The Hönl K-shell dispersion formula and the power-law edge model

The atomic scattering factor f is the X-ray amplitude scattered by an atom, divided by the amplitude scattered by one free electron. It is written

f = f₀(Q) + f′(ω) + i f″(ω).   (1)

Here f₀ is the Fourier transform of the electron density at the scattering vector Q, so that f₀(0) equals the atomic number Z. The dispersion corrections f′ and f″ arise from the binding of the electrons and depend on the angular frequency ω of the wave. We derive the part of them that belongs to the two K (1s) electrons. We first express both corrections through one function, the density of oscillator strength. We then evaluate them for two choices of that function: a power law, and the density of a screened hydrogen-like atom.

1. Premises and conventions

SI units are used. The electron has charge −q and mass m, and the letter e is the base of natural logarithms. The Bohr radius is a₀, the Rydberg energy is Ry, and the classical electron radius is r_e = q²/(4πε₀mc²). The X-ray wavelength is λ = 2πc/ω.

Complex amplitudes carry the time factor e^(iωt). With this choice absorption gives a positive f″, as section 4 shows. With the factor e^(−iωt), every complex amplitude is replaced by its conjugate.

Four premises hold throughout.

P1. The electrons are nonrelativistic and independent. They move in a common local potential of spherical symmetry, and their total density is spherical.

P2. The response is taken to first order in the field of the wave, and the energy levels have zero width.

P3. The corrections f′ and f″ are computed in the dipole approximation: the field is treated as uniform across the orbital that is excited.

P4. The K shell holds two electrons. The empty states they can reach form a continuum that begins at a sharp edge, at the photon energy ħω_K. There are no separate lines below this edge.

The reduced frequency is x = ω/ω_K, so x < 1 is below the edge and x > 1 is above it.

2. The response of one bound electron

Let the electric field point along z and be switched on slowly from the distant past:

E(t) = E₀ e^(ηt) cos ωt,

where the positive rate η goes to zero at the end. By P3 the field adds the potential energy qzE(t).

The electron starts in a state 0. Another state j lies higher by the energy ħω_j and is connected to state 0 by the matrix element z_j = ⟨j|z|0⟩. First-order perturbation theory gives the amplitude c_j of that state through

iħ dc_j/dt = q z_j E(t) e^(iω_j t).

Write the cosine as two exponentials and integrate from t = −∞:

c_j = −(q z_j E₀/2ħ) e^(iω_j t + ηt) [e^(iωt)/(ω_j + ω − iη) + e^(−iωt)/(ω_j − ω − iη)].   (2)

The induced displacement is the sum over j of z_j* c_j e^(−iω_j t), plus its complex conjugate. We write it as the real part of z_ω e^(iωt + ηt) and collect the terms in e^(iωt). One comes from the first term of (2), the other from the conjugate of the second:

z_ω = −(qE₀/ħ) Σ_j |z_j|² [1/(ω_j + ω − iη) + 1/(ω_j − ω + iη)].

Putting the two fractions over a common denominator gives

z_ω = (qE₀/m) Σ_j g_j/[(ω − iη)² − ω_j²],  with g_j = 2mω_j|z_j|²/ħ.   (3)

The pure number g_j is the oscillator strength of the transition. For a local potential the Thomas–Reiche–Kuhn sum rule states that Σ_j g_j = 1, where the sum runs over all states, bound and free.

A free electron in the same field has the displacement amplitude qE₀/(mω²), by Newton's law. At a given frequency the radiated field is proportional to the displacement, so the scattering factor of the bound electron is the ratio of the two displacements. As η goes to zero,

f = Σ_j g_j ω²/(ω² − ω_j² − i0) = 1 + Σ_j g_j ω_j²/(ω² − ω_j² − i0).   (4)

The symbol −i0 records that the denominator approaches the real axis from below. The second form follows from writing ω² = (ω² − ω_j²) + ω_j² in the numerator and using the sum rule.

3. From one electron to the K shell

Now add (4) over all Z electrons. A transition between two occupied states appears twice, once upward and once downward. The two entries have the same ω_j² and, by (3), opposite oscillator strengths, so they cancel. What remains agrees with the Pauli principle:

f = Z + Σ g_j ω_j²/(ω² − ω_j² − i0),   (5)

with the sum running over transitions from occupied to empty states.

The first term counts each electron as free. When the path differences across the atom are kept in this term, it becomes f₀(Q). The second term is f′ + i f″, and by P3 it does not depend on the scattering angle. It is a sum of separate contributions from the shells. From here on, f′ and f″ denote the contribution of the K shell.

By P4 the K transitions form a continuum. Let u = ω_j/ω_K, and let G(u) du be the oscillator strength of both K electrons between u and u + du. The total K-shell strength is

g_K = ∫₁^∞ G(u) du.   (6)

Transitions to occupied states are left out of (6), so the sum rule does not force g_K to equal 2. The K part of (5) becomes

f′ + i f″ = ∫₁^∞ u² G(u) du/(x² − u² − i0).   (7)

To separate the real and imaginary parts, use the Sokhotski–Plemelj formula 1/(w − i0) = P(1/w) + iπδ(w), in which P denotes the principal value. It applies where G is smooth, and so for x ≠ 1. For positive x and u we have δ(x² − u²) = δ(u − x)/(2x). Therefore

f′ = P∫₁^∞ u² G(u) du/(x² − u²),   (8)

f″ = (π/2) x G(x) for x > 1, and f″ = 0 for x < 1.   (9)

Thus f″ samples G at the photon frequency, whereas f′ collects contributions from the whole continuum. Below the edge f″ vanishes, but f′ is negative, because G is positive and every denominator in (8) is negative.

4. The link with absorption

The displacement summed over the electrons has the amplitude f qE₀/(mω²), and the velocity amplitude is iω times this. The mean power delivered by the force −qE is half the real part of the product of force and velocity amplitudes:

W = ½ Re[−qE₀ · iω f qE₀/(mω²)] = q²E₀² f″/(2mω).

A positive f″ therefore means that the atom takes energy from the wave. Dividing by the intensity ε₀cE₀²/2 gives the absorption cross-section. For the K shell above its edge,

σ = 4π r_e c f″/ω = 2 r_e λ f″ = 2π² r_e c G(x)/ω_K.   (10)

The last form uses (9). The cross-section is proportional to G, so a model of the absorption spectrum fixes f″ and, through (8), also f′.

5. Two integrals

Both models below are built from the powers u⁻³ and u⁻⁴. For G = u⁻ⁿ, equation (8) gives the integral

I_n(x) = P∫₁^∞ u^(2−n) du/(x² − u²).   (11)

For n = 3, partial fractions give

1/[u(x² − u²)] = (1/x²)[1/u + u/(x² − u²)].

An antiderivative is (1/(2x²)) ln(u²/|x² − u²|), which tends to zero as u → ∞. If x > 1, the path crosses the pole at u = x. The principal value cuts out a small interval centred on the pole. The term ln|x − u| has the same value at both ends of that interval, so the cut adds nothing in the limit. On either side of the edge, the integral is then minus the antiderivative at u = 1:

I₃(x) = ln|x² − 1|/(2x²).   (12)

For n = 4,

1/[u²(x² − u²)] = (1/x²)[1/u² + 1/(x² − u²)].

An antiderivative is (1/x²)[−1/u + (1/(2x)) ln|(x + u)/(x − u)|]. It also tends to zero as u → ∞, and the pole is handled in the same way. Hence

I₄(x) = 1/x² + (1/(2x³)) ln|(x − 1)/(x + 1)|.   (13)

6. The power-law edge model

The premise of this model is that the K-shell cross-section jumps from zero to σ_K at the edge and then falls as ω⁻³, so that σ = σ_K/x³ for x > 1. By (10), G is proportional to u⁻³. The integral of u⁻³ from 1 to ∞ is 1/2, so (6) fixes the constant:

G(u) = 2g_K/u³.   (14)

Inserting (14) in (8) gives f′ = 2g_K I₃, and inserting it in (9) gives f″:

f′ = (g_K/x²) ln|x² − 1|,
f″ = π g_K/x² for x > 1, and f″ = 0 for x < 1.   (15)

The logarithm makes f′ negative for x < √2, zero at x = √2 and positive beyond. The model has two parameters, the edge frequency and g_K. Equation (10) at the edge ties the second to the absorption jump: g_K = σ_K/(2π r_e λ_K), where λ_K is the edge wavelength. To calculate g_K instead, we need wave functions.

7. The oscillator density of a hydrogen-like K shell

Consider two independent electrons in the Coulomb field of a charge Z_s q. Measure lengths in units of a = a₀/Z_s and energies in units of the hydrogenic edge energy

ħω_H = Z_s² Ry = ħ²/(2ma²).

Let y = ω_j/ω_H be the transition frequency on this scale. The radial wave function multiplied by r, called φ, obeys

−d²φ/dr² + [l(l + 1)/r² − 2/r] φ = εφ,

where l is the orbital quantum number and ε the energy. The 1s state has ε = −1 and φ_1s = 2r e^(−r). A continuum state has ε = k², so that y = 1 + k².

The operator z = r cos θ connects an s state to the p state (l = 1) with zero angular momentum about z. The p solution that is regular at the origin is the Coulomb wave function

φ_k = (πk)^(−1/2) N (kr)² e^(−ikr) M(b, 4, 2ikr),  b = 2 + i/k.   (16)

M is Kummer's confluent hypergeometric function. The standard Coulomb normalisation constant N is given by

N² = 2π(1 + k²)/[9k³(1 − e^(−2π/k))].   (17)

With this N, the function (πk)^(1/2) φ_k becomes a sine wave of unit amplitude at large r. Two such waves have the overlap (π/2)δ(k − k′) = πk δ(ε − ε′). The factor (πk)^(−1/2) in (16) therefore normalises the states per unit of ε, which is also per unit of y.

In these units the oscillator strength in (3) is y times the squared matrix element of z. The angular integral contributes 1/3 to that square, and there are two electrons. The strength per unit y is thus

ρ(y) = (2/3) y D²,  with D = ∫₀^∞ φ_1s r φ_k dr.   (18)

Inserting the two wave functions gives

D = 2Nk²(πk)^(−1/2) J,  with J = ∫₀^∞ r⁴ e^(−(1 + ik)r) M(b, 4, 2ikr) dr.

To find J, introduce the auxiliary integral

L(p) = ∫₀^∞ r³ e^(−(p + ik)r) M(b, 4, 2ikr) dr,

so that J = −dL/dp at p = 1. Kummer's series is

M(b, 4, w) = Σ_n 6 (b)_n wⁿ/[(n + 3)! n!],

where n runs from 0 and (b)_n = b(b + 1)…(b + n − 1), with (b)₀ = 1. The integral of r^(n+3) e^(−(p + ik)r) is (n + 3)!/(p + ik)^(n+4). The factorials (n + 3)! cancel and a binomial series remains:

L = 6(p + ik)⁻⁴ Σ_n [(b)_n/n!] [2ik/(p + ik)]ⁿ = 6(p + ik)⁻⁴ [(p − ik)/(p + ik)]^(−b).

The series converges for p > √3 k. Both the integral and the closed form are analytic for Re p > 0, so the result extends to p = 1 for every k.

Let χ = arctan(k/p). Then (p + ik)⁻⁴ = (p² + k²)⁻² e^(−4iχ), and the last factor of L is e^(2iχb) = e^(4iχ) e^(−2χ/k). The phases cancel:

L(p) = 6(p² + k²)⁻² exp[−(2/k) arctan(k/p)].   (19)

The logarithmic derivative of (19) with respect to p is (2 − 4p)/(p² + k²), which equals −2/y at p = 1. Hence

J = 12 y⁻³ exp[−(2/k) arctan k].   (20)

By (17), the square of the factor in front of J is (4/π)k³N² = 8y/[9(1 − e^(−2π/k))]. The numerical factors in (18) combine to (2/3)(8/9)(12²) = 2⁸/3, and the powers of y combine to y⁻⁴. The result is

ρ(y) = (2⁸/3) y⁻⁴ exp[−(4/k) arctan k]/(1 − e^(−2π/k)),  k = √(y − 1).   (21)

Below y = 1 the hydrogen-like spectrum consists of the Lyman lines 1s → np, at y = 1 − 1/n² with n = 2, 3, …. Their well-known strengths, for one electron, are

g_n = 2⁸ n⁵ (n − 1)^(2n−4)/[3(n + 1)^(2n+4)].   (22)

The sum rule checks the normalisation of (21). The lines add up to 0.5650, the integral of ρ/2 over the continuum is 0.4350, and the total is 1.

The next section needs these lines as a smooth density. Their spacing is dy/dn = 2/n³. Spreading the strength 2g_n of two electrons over this spacing gives the density n³g_n = (2⁸/3) y⁻⁴ [(n − 1)/(n + 1)]^(2n). With κ = 1/n this reads

ρ(y) = (2⁸/3) y⁻⁴ exp[−(4/κ) artanh κ],  κ = √(1 − y).   (23)

8. Screening and Hönl's density

Three further premises turn the hydrogen-like atom into a model of the K shell of a many-electron atom.

S1. In the region of the K shell, the potential energy is that of a Coulomb field with the reduced charge number Z_s = Z − s, plus a positive constant Δ. The screening constant s represents the other K electron. The constant Δ represents the repulsion of the outer electrons, whose potential is uniform inside a spherical shell of charge.

A constant shifts the initial and final energies equally, so it changes neither the transition frequency nor the shape of the wave functions in this region. Far from the atom, however, the potential energy is zero. The 1s level has been raised by Δ relative to this zero, so the edge moves down to ħω_K = ħω_H − Δ. Defining d = Δ/(ħω_H), we have

ω_K = (1 − d) ω_H,  that is,  1 − d = ħω_K/[(Z − s)² Ry].   (24)

S2. Above the true edge, y > 1 − d, the strength per unit frequency is that of the hydrogen-like atom: (21) for y > 1, and the smoothed form (23) for 1 − d < y < 1. Below the true edge it is zero, in accordance with P4.

S3. The product y⁴ρ(y) is replaced by its tangent at y = 1 over the whole range y > 1 − d.

To find the tangent, expand the exponents. Above y = 1 we have (arctan k)/k = 1 − k²/3 + …, with k² = y − 1. Below y = 1 we have (artanh κ)/κ = 1 + κ²/3 + …, with κ² = 1 − y. Both equal 1 − (y − 1)/3 to first order. The term e^(−2π/k) in (21) vanishes faster than any power of k and does not affect the tangent. The two branches thus meet with the same value and slope, and to first order

y⁴ρ = (2⁸/3) e⁻⁴ [1 + (4/3)(y − 1)] = (2⁸e⁻⁴/9)(4y − 1).

Under S3 the density is therefore

ρ(y) = A(4/y³ − 1/y⁴),  with A = 2⁸e⁻⁴/9 = 0.5210.   (25)

This is positive for y > 1/4, and so over the whole range y > 1 − d if d < 3/4.

Finally we refer frequencies to the true edge. By (24), y = (1 − d)u. The strength in an interval does not depend on the variable used, so G du = ρ dy and G(u) = (1 − d) ρ((1 − d)u). This gives

G(u) = B₃/u³ − B₄/u⁴,  with B₄ = A/(1 − d)³ and B₃ = 4(1 − d)B₄.   (26)

9. Hönl's formulas

Each result now follows by inserting (26) in an equation of section 3. Equation (6) gives g_K = B₃/2 − B₄/3, or

g_K = (2⁸e⁻⁴/9) [2/(1 − d)² − 1/(3(1 − d)³)].   (27)

Equation (9) gives f″ = 0 below the edge, and for x > 1

f″ = (2⁷πe⁻⁴/9) [4/(x²(1 − d)²) − 1/(x³(1 − d)³)].   (28)

Equation (8) gives f′ = B₃I₃ − B₄I₄. With (12) and (13),

f′ = (2⁷e⁻⁴/9) [(4/x²) ln|x² − 1|/(1 − d)² − (2/x² + (1/x³) ln|(x − 1)/(x + 1)|)/(1 − d)³].   (29)

Equations (27) to (29) are Hönl's K-shell formulas. They follow from P1 to P4 and S1 to S3, for x ≠ 1 and 0 ≤ d ≤ d_max. The upper limit comes from the sum rule: 1s is the lowest state, so none of its oscillator strengths is negative, and g_K ≤ 2. The strength (27) rises with d for d < 3/4 and reaches 2 at d_max = 0.38. The element enters through ω_K and d, and (24) gives d from the edge energy, the atomic number and the screening constant.

10. Consequences, and the relation between the two models

Far from the edge. For x < 1, expand 1/(x² − u²) in powers of x²/u² and integrate (11) term by term:

I₃ = −Σ_j x^(2j)/(2j + 2),  I₄ = −Σ_j x^(2j)/(2j + 3),  j = 0, 1, 2, ….

As x → 0 these tend to −1/2 and −1/3, so f′ → −g_K in both models. At low frequency the K shell thus removes g_K electrons from the scattering factor. As x → ∞, both (12) and (13) tend to zero, as does f″, and the K electrons scatter as free ones.

Near the edge. Both I₃ and I₄ behave as ½ ln|x − 1| plus a bounded part. In either model f′ therefore behaves as ½G(1) ln|x − 1|. By (9), the jump of f″ at the edge is πG(1)/2. The coefficient of the logarithmic dip in f′ is thus the jump of f″ divided by π.

Slope of the absorption. By (10) and (26), Hönl's cross-section has the local exponent

−d(ln σ)/d(ln x) = 3 − 1/[4(1 − d)x − 1].

It is smaller than 3 and approaches the power-law value 3 as x grows.

Difference below the edge. Give the power-law model the strength (27), so that 2g_K = B₃ − 2B₄/3. Subtracting (15) from (29) then removes the terms in B₃, and the two series give

f′(Hönl) − f′(power law) = B₄(2I₃/3 − I₄) = B₄ Σ_j j x^(2j)/[3(j + 1)(2j + 3)].   (30)

The term j = 0 vanishes and all others are positive. For 0 < x < 1, the power law of equal strength therefore gives the more negative f′.

11. Numerical illustration: Zr in ZrO₂ with Mo Kα radiation

We treat a model of a ZrO₂ film, with Z = 40 for zirconium and Z_O = 8 for oxygen. Its assumed parameters are round values:

K-edge energy of the model Zr atom: ħω_K = 18 keV
Photon energy, standing for Mo Kα: ħω = 17.5 keV
Screening constant: s = 0.3
Number density of ZrO₂ units: n_v = 3 × 10²² cm⁻³

We also assume that all electrons other than the Zr K electrons scatter as free ones. The results below are those of this model.

The hydrogenic edge lies at ħω_H = (Z − s)² Ry = 21.44 keV, so (24) gives d = 0.161. From (26), B₃ = 2.958 and B₄ = 0.8809. Equation (27) then gives

g_K = 1.185.

The photon has the wavelength λ = 0.0708 nm and lies 500 eV below the edge, at x = 0.9722. The two integrals are I₃ = −1.536 and I₄ = −1.261. With the same g_K in both models,

f′ = −3.43 from Hönl's formula (29),
f′ = −3.64 from the power law (15).

The power-law value is the more negative one, by 0.21 electrons, as (30) requires. In both models the K shell contributes f″ = 0 at this energy, since x < 1.

The absorption that produces this dip begins at the edge. Just above it, (28) gives f″ = 3.26, and (10) turns this into σ = 1.27 × 10⁻²⁰ cm². The power law gives f″ = 3.72 and σ = 1.45 × 10⁻²⁰ cm².

How much do the two models differ at other frequencies? The plot shows f′ and f″ against x from Hönl's formulas (28) and (29) and from the power law (15), for the model Zr atom with d = 0.161 and the same strength g_K = 1.185 in both. The models stay close, with f′ tending to −g_K at low frequency, and differ most near the edge, where the power law has the larger jump in f″ and the deeper logarithmic dip in f′; the Mo Kα photon, at x = 0.9722, lies inside this dip.

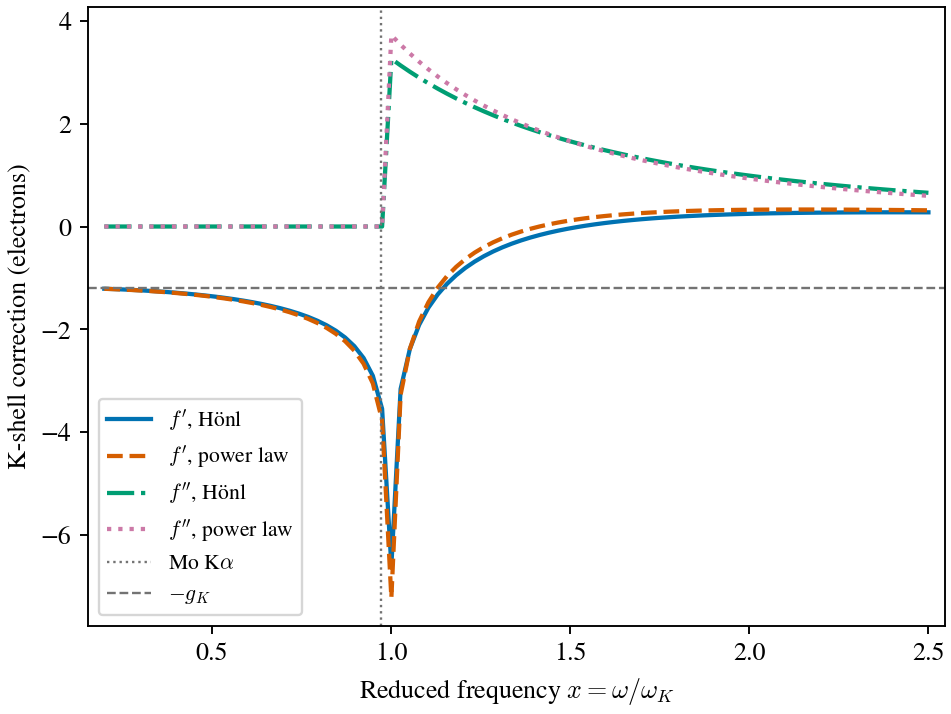

The effect of the tangent in S3 can be found by integrating (6) and (8) numerically with the unexpanded densities (21) and (23). This gives g_K = 1.187 and f′ = −3.44. The tangent changes each of them by less than 1 percent in this example.

To see what f′ does to an X-ray reflectivity measurement, take the forward direction, where f₀ counts the electrons. One ZrO₂ unit has F₀ = Z + 2Z_O = 56 electrons, and with Hönl's f′ its scattering factor is F = F₀ + f′ = 52.6.

Let each unit respond to the mean field in the film. The polarisation is −q n_v times the summed displacement F qE₀/(mω²), so the relative permittivity is

ε_r = 1 − n_v q²F/(ε₀mω²) = 1 − n_v r_e λ²F/π.

By Snell's law, a wave arriving from vacuum is totally reflected at glancing angles below the critical angle θ_c, where cos²θ_c = ε_r. Hence

sin²θ_c = n_v r_e λ²F/π.   (31)

The model film has θ_c = 0.1527°, compared with 0.1576° if f′ is set to zero. By (31), a critical angle fixes the product n_v F. An analysis of this film that used F₀ in place of F would therefore return a density too low by the fraction −f′/F₀, which is 6.1 percent.